Recombination coefficient from adsorption and direct pick-up

An oxygen atom that strikes a wall can leave it as an atom or as half of an O₂ molecule. The recombination coefficient g is the probability of the second outcome per strike. This page derives g for a wall on which atoms adsorb at fixed sites and are picked up there by later arrivals from the gas. The result is

g = 2 r s F / [(s + r)F + S d].

1. Symbols and premises

F is the flux of atoms that strike the wall, in atoms per unit area and unit time. It counts every strike, including repeated strikes by the same atom.
S is the number of adsorption sites per unit area.
θ is the fraction of sites that hold an atom, so 1 − θ is the fraction that is empty.
s is the sticking probability of an atom that strikes an empty site.
r is the pick-up probability of an atom that strikes a filled site.
d is the desorption frequency of an adsorbed atom, in events per unit time.

The derivation rests on six premises.

(a) Each site is either empty or holds one atom. All sites are alike.

(b) Each incident atom strikes one site, and the choice of site does not depend on whether the site is filled. Each site is therefore struck at the mean frequency F/S.

(c) An atom that strikes an empty site stays there with probability s. With probability 1 − s it returns to the gas as an atom.

(d) An atom that strikes a filled site combines with the adsorbed atom with probability r. The molecule leaves at once, and the site is then empty. With probability 1 − r the incident atom returns to the gas as an atom, and the site stays filled.

(e) An adsorbed atom desorbs as an atom with frequency d. Adsorbed atoms do not move between sites and do not combine with each other. Molecules that strike the wall do not change the occupation of the sites.

(f) The probabilities s and r lie above 0 and do not exceed 1. The quantities F, S and d are positive. None of s, r, S, d and F depends on θ or on time.

The pick-up step in (d) is called the Eley–Rideal mechanism. It consumes two atoms, one from the gas and one from the wall. This is the origin of the factor 2 in g, and sections 3 and 4 obtain that factor in two separate ways.

2. Coverage of the sites

Consider a unit area of wall. It has S sites, of which Sθ are filled and S(1 − θ) are empty. Three processes change the number of filled sites.

Adsorption: the flux onto empty sites is F(1 − θ) by premise (b). A fraction s of it sticks, so filled sites are gained at the rate sF(1 − θ).

Pick-up: the flux onto filled sites is Fθ. A fraction r of it removes the adsorbed atom, so filled sites are lost at the rate rFθ.

Desorption: each of the Sθ adsorbed atoms leaves with frequency d, so filled sites are lost at the rate S d θ.

The balance is

S dθ/dt = sF(1 − θ) − rFθ − S d θ.   (1)

On the left, dθ/dt denotes the time derivative. On the right, d is the desorption frequency.

Collect the terms that contain θ and define

D = (s + r)F + S d.   (2)

Equation (1) becomes

S dθ/dt = sF − Dθ.   (3)

In the steady state the left side vanishes, and the coverage is

θ* = sF/D = sF / [(s + r)F + S d].   (4)

The numerator is positive and smaller than the denominator, because rF and S d are positive. Hence 0 < θ* < 1, as a fraction of sites requires.

The wall reaches this state from any initial coverage θ₀. To see this, write θ = θ* + y. Since sF = Dθ*, equation (3) turns into S dy/dt = −Dy. Its solution is an exponential, so

θ(t) = θ* + (θ₀ − θ*) exp(−t/τ), with τ = S/D.   (5)

The deviation from θ* decays with the time constant τ. Written out, 1/τ = (s + r)F/S + d. Strikes and desorption both shorten the relaxation.

3. Balance of atoms in the gas

The net flux J of atoms from the gas into the wall is the incident flux minus the flux of atoms that come back as atoms. By premises (c), (d) and (e), atoms come back in three ways:

from empty sites without sticking: (1 − s)F(1 − θ);
from filled sites without pick-up: (1 − r)Fθ;
by desorption: S d θ.

Subtract these from F. Since F = F(1 − θ) + Fθ, the terms without s and r cancel, which leaves

J = sF(1 − θ) + rFθ − S d θ.   (6)

The first term counts atoms that stick, the second counts incident atoms that leave in molecules, and the third gives back the atoms that desorb.

Equation (1) allows the first and third terms to be replaced:

sF(1 − θ) − S d θ = S dθ/dt + rFθ.

Insert this into (6):

J = 2rFθ + S dθ/dt.   (7)

Equation (7) holds at every moment. The term 2rFθ is the number of atoms that leave in molecules per unit area and time, and S dθ/dt is the rate at which the wall stores atoms. The two must be kept apart during a transient. On an empty wall, θ = 0, equation (6) gives J/F = s, although no molecule forms at that moment. The whole uptake then goes into storage.

In the steady state storage stops, and the net flux consists of recombination alone:

J = 2rFθ*.   (8)

The recombination coefficient is the net loss divided by the incident flux, g = J/F. With (4) this gives

g = 2rθ* = 2 r s F / [(s + r)F + S d].   (9)

The flux of molecules that leave the wall is rFθ* = gF/2, because each molecule carries two atoms.

4. The same result from the fate of one atom

The second derivation follows a single incident atom in the steady state. The atom can end in a molecule by two routes.

Route 1, as the atom that picks up. It strikes a filled site with probability θ* and combines there with probability r. The route has the probability rθ*.

Route 2, as the atom that is picked up. It strikes an empty site with probability 1 − θ* and sticks with probability s. It then waits on the site, where two events compete: pick-up with frequency rF/S and desorption with frequency d. The probability that neither has happened after a time t is exp[−(rF/S + d)t]. The probability P that pick-up comes first is the integral of the pick-up frequency times this survival probability:

P = ∫₀^∞ (rF/S) exp[−(rF/S + d)t] dt = (rF/S)/(rF/S + d) = rF/(rF + S d).   (10)

Route 2 has the probability s(1 − θ*)P. The routes exclude each other, so

g = rθ* + s(1 − θ*)P.   (11)

The steady form of (1) reads sF(1 − θ*) = (rF + S d)θ*. Divide by F and multiply by P from (10):

s(1 − θ*)P = [(rF + S d)θ*/F] · [rF/(rF + S d)] = rθ*.

Both routes therefore have the same probability rθ*, and their sum is 2rθ*, in agreement with (9). The equality expresses that each molecule contains one atom of each kind: one that came from the gas at that moment and one that had waited on the wall.

An atom that desorbs has not recombined. If it strikes the wall again, that strike is a new event and is counted again in F. Suppose that each new strike meets the same steady wall, independently of the earlier ones. Let N be the mean number of strikes up to and including the one that leads to recombination. One strike takes place in any case, and with probability 1 − g the atom is back at the start. Hence N = 1 + (1 − g)N, which gives N = 1/g.

5. Dependence on flux

Two combinations of the parameters bring (9) into a compact form. Define

g∞ = 2rs/(s + r),   (12)
x = (s + r)F/(S d).   (13)

The number x compares the two parts of D: the part due to strikes and the part due to desorption. Division of the numerator and denominator of (9) by S d gives

g = g∞ x/(1 + x).   (14)

High flux. For x → ∞ the coefficient tends to g∞. Desorption no longer matters, since a strike changes the state of a site before the adsorbed atom can desorb. The limit g∞ does not exceed 1, because

s + r − 2rs = s(1 − r) + r(1 − s) ≥ 0.

Since x/(1 + x) < 1, equation (14) also gives g < g∞ ≤ 1 at every finite flux. The factor 2 is thus compatible with the meaning of g as a probability.

Low flux. For x → 0 the strike term in D drops out, and (9) tends to

g_L = 2 r s F/(S d).   (15)

The coefficient is then proportional to the flux. The reason is visible in (4): the coverage tends to sF/(S d), so an arriving atom finds a partner with a probability proportional to F. The loss flux g_L F grows as F².

The error of the low-flux form follows without further approximation. Since g∞x = g_L, equation (14) reads g = g_L/(1 + x), and therefore

(g_L − g)/g = x.   (16)

The low-flux form lies above the full result, and x itself is the relative excess.

The local reaction order describes the passage between the two limits. From (14), ln g = ln g∞ + ln x − ln(1 + x). At fixed s, r, S and d, x is proportional to F, so

∂ln g/∂ln F = 1 − x/(1 + x) = 1/(1 + x).   (17)

The loss flux gF then has the order 1 + 1/(1 + x) in F. It falls from 2 at low flux to 1 at high flux.

6. Dependence on the surface parameters

The sensitivities to r and s follow from the logarithm of (9), ln g = ln(2rsF) − ln D. The derivatives of D are ∂D/∂r = F and ∂D/∂s = F. Hence

∂ln g/∂ln r = 1 − rF/D,   (18)
∂ln g/∂ln s = 1 − sF/D = 1 − θ*.   (19)

Both are positive, so a larger r or a larger s raises g. Both tend to 1 at low flux, where g is proportional to the product rs.

For the wall temperature T_w, add the premise that desorption is thermally activated,

d = ν exp[−E/(kT_w)],   (20)

with a constant frequency factor ν and a constant desorption energy E. Let s, r, S and F be held fixed while T_w changes. With b = 1/(kT_w), equation (20) gives ∂d/∂b = −E d. Then

∂ln g/∂b = −(S/D) ∂d/∂b = E S d/D = E/(1 + x).   (21)

The derivative is positive. A larger b means a colder wall, so g falls when the wall is heated. In an Arrhenius plot of ln g against 1/(kT_w) the local slope is E/(1 + x). It tends to E at low flux and to 0 at high flux. In this model the decrease of g on a hot wall comes from the shorter stay of the adsorbed atoms, since every other parameter was held fixed.

7. Flux from the gas density

Equation (9) needs the flux F. Let the atoms that move towards the wall have the velocity distribution of the corresponding half of a Maxwellian with density n and temperature T_g. Here n is the density of the full Maxwellian. Let u > 0 be the velocity component towards the wall, m the atomic mass, and a = kT_g/m. The density of atoms per unit interval of u is

n exp[−u²/(2a)]/√(2πa).

Atoms with component u contribute u times this density to the flux. The integral ∫₀^∞ u exp[−u²/(2a)] du equals a, because −a exp[−u²/(2a)] is an antiderivative of the integrand. Therefore

F = n a/√(2πa) = n √(a/(2π)) = n √[kT_g/(2πm)].   (22)

8. Numerical illustration: O atoms on a model of hot alumina at low flux

The wall is a model surface that stands for hot alumina. Its surface parameters are assumed, so the results belong to the model and are not measured properties of alumina.

Given conditions:
wall and gas temperature T_w = T_g = 700 K;
density of the Maxwellian of O atoms n = 10¹³ cm⁻³;
mass of the O atom m = 16 amu.

Assumed surface parameters:
sticking probability s = 0.1;
pick-up probability r = 0.02;
site density S = 10¹⁵ cm⁻²;
frequency factor ν = 10¹³ s⁻¹;
desorption energy E = 1.4 eV.

Step 1, flux. Equation (22) gives F = 2.41 × 10¹⁷ cm⁻² s⁻¹.

Step 2, desorption. Equation (20) gives d = 833 s⁻¹, and thus S d = 8.33 × 10¹⁷ cm⁻² s⁻¹.

Step 3, regime. Equation (13) gives x = 0.0347. This is below one tenth, so desorption dominates D and the wall is in the low-flux regime.

Step 4, coverage. Equation (4) gives θ* = 0.0279. By (5) the wall approaches this value with the time constant τ = 1.16 ms.

Step 5, recombination coefficient. Equation (9) gives

g = 2rθ* = 0.00112.

Each of the two routes of section 4 contributes rθ* = 5.59 × 10⁻⁴. An atom that has stuck is picked up before it desorbs with the probability P = 0.00575, from (10).

Step 6, comparison with the limits. The low-flux form (15) gives g_L = 0.00116, which exceeds g by 3.47 percent, as (16) requires. The high-flux limit (12) for the same s and r is g∞ = 0.0333. The recombination coefficient is thus a fraction g/g∞ = 0.0335 of its high-flux limit.

Flux F is varied in the plot of g and its two limits, with s = 0.1, r = 0.02 and S d = 8.33 × 10¹⁷ cm⁻² s⁻¹ held fixed. The full result follows the low-flux form at small F and bends towards g∞ at large F. The two limits cross at x = 1, which corresponds to F = 6.94 × 10¹⁸ cm⁻² s⁻¹, and there g is half of g∞.

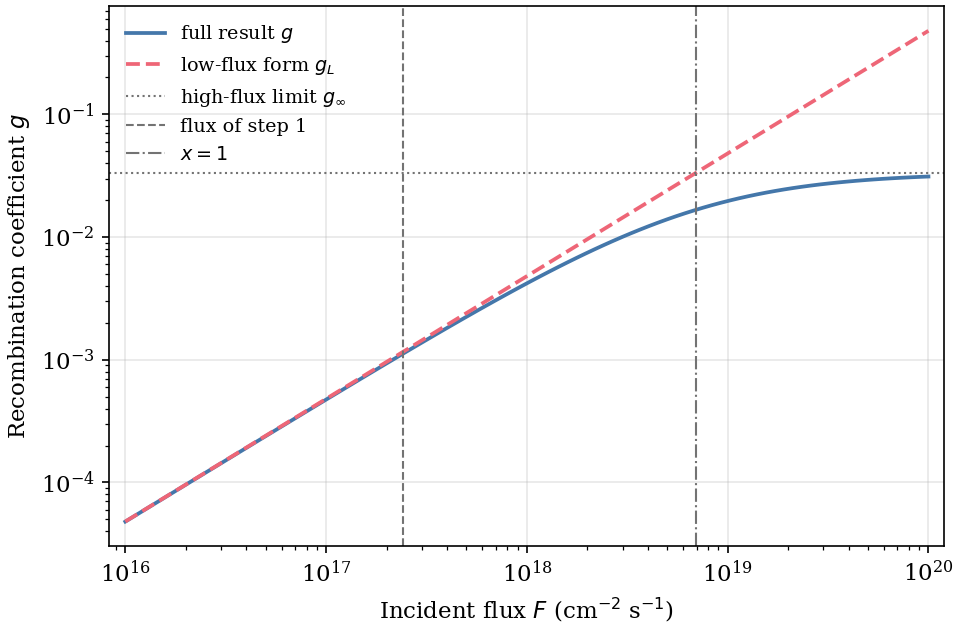

Step 7, consequences. The wall emits molecules at the flux gF/2 = 1.34 × 10¹⁴ cm⁻² s⁻¹. The loss flux of atoms has the local order 1.97 in F, and the local Arrhenius slope (21) is 1.35 eV. Under the conditions stated in section 4, an atom strikes the wall 1/g = 895 times on average, the last strike being the one that leads to its recombination.